Three model oxides, each with a 6 eV gap, have flat barriers that electrons cross head-on. An electron at energy $E$ lies $\phi$ below the conduction edge and $\eta=6\ \text{eV}-\phi$ above the valence edge. If only one of the two coupled bands feels any further bands, its amplitude decay constant $\kappa$ obeys

$$\frac{1}{\kappa^2}=\frac{\hbar^2}{2}\left(\frac{1}{m_c\phi}+\frac{1}{m_v\eta}\right),$$

with $m_c$ and $m_v$ the conduction and valence edge masses. Where $\kappa$ peaks, the bracket is smallest. Since $d\eta/d\phi=-1$,

$$-\frac{1}{m_c\phi^2}+\frac{1}{m_v\eta^2}=0\quad\Rightarrow\quad\frac{m_c}{m_v}=\left(\frac{\eta}{\phi}\right)^2.$$

The peak's position alone gives the mass ratio.

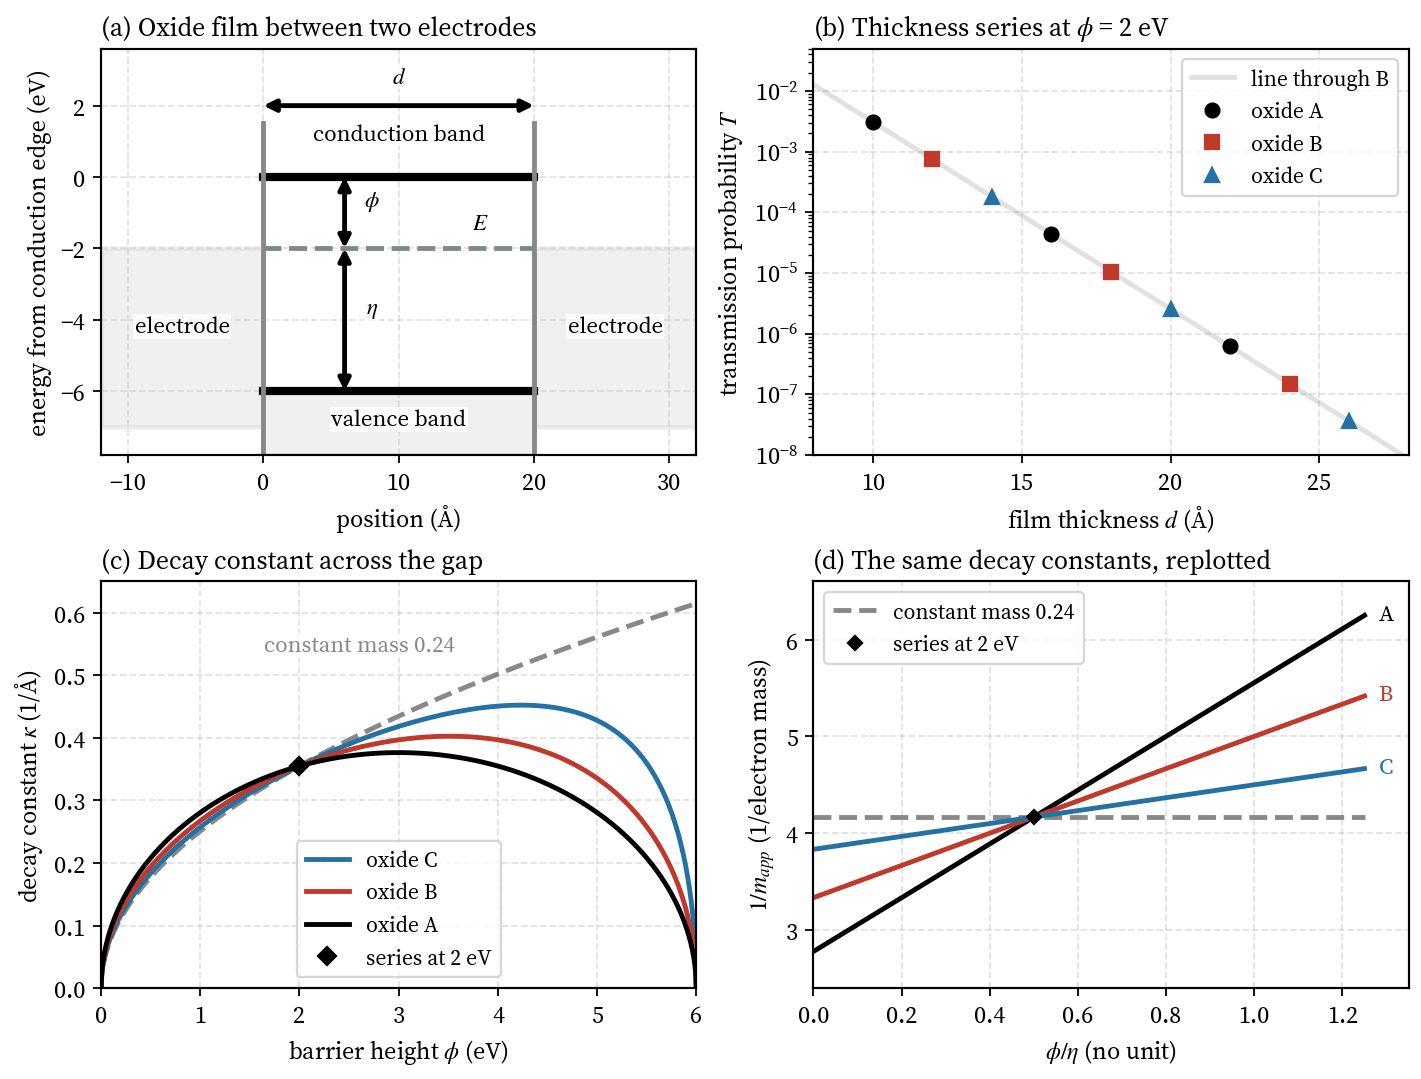

At the diamond in (c) the oxides share one $\kappa$, so the thickness series in (b) cannot separate them. Their peaks can. Read $\phi$ beneath the top of the blue curve, find $\eta$, and square $\eta/\phi$: the result is close to 0.18.

Panel (d) tests this. It plots $1/m_{app}=2\phi/(\hbar^2\kappa^2)=1/m_c+(1/m_v)(\phi/\eta)$, so slope over intercept must equal the same ratio. Line C climbs by about 0.85 over 1.25, a slope of 0.68, from an intercept near 3.8: $0.68/3.8\approx0.18$. The slope also gives the hidden valence mass, $1/0.68\approx1.5$ electron masses.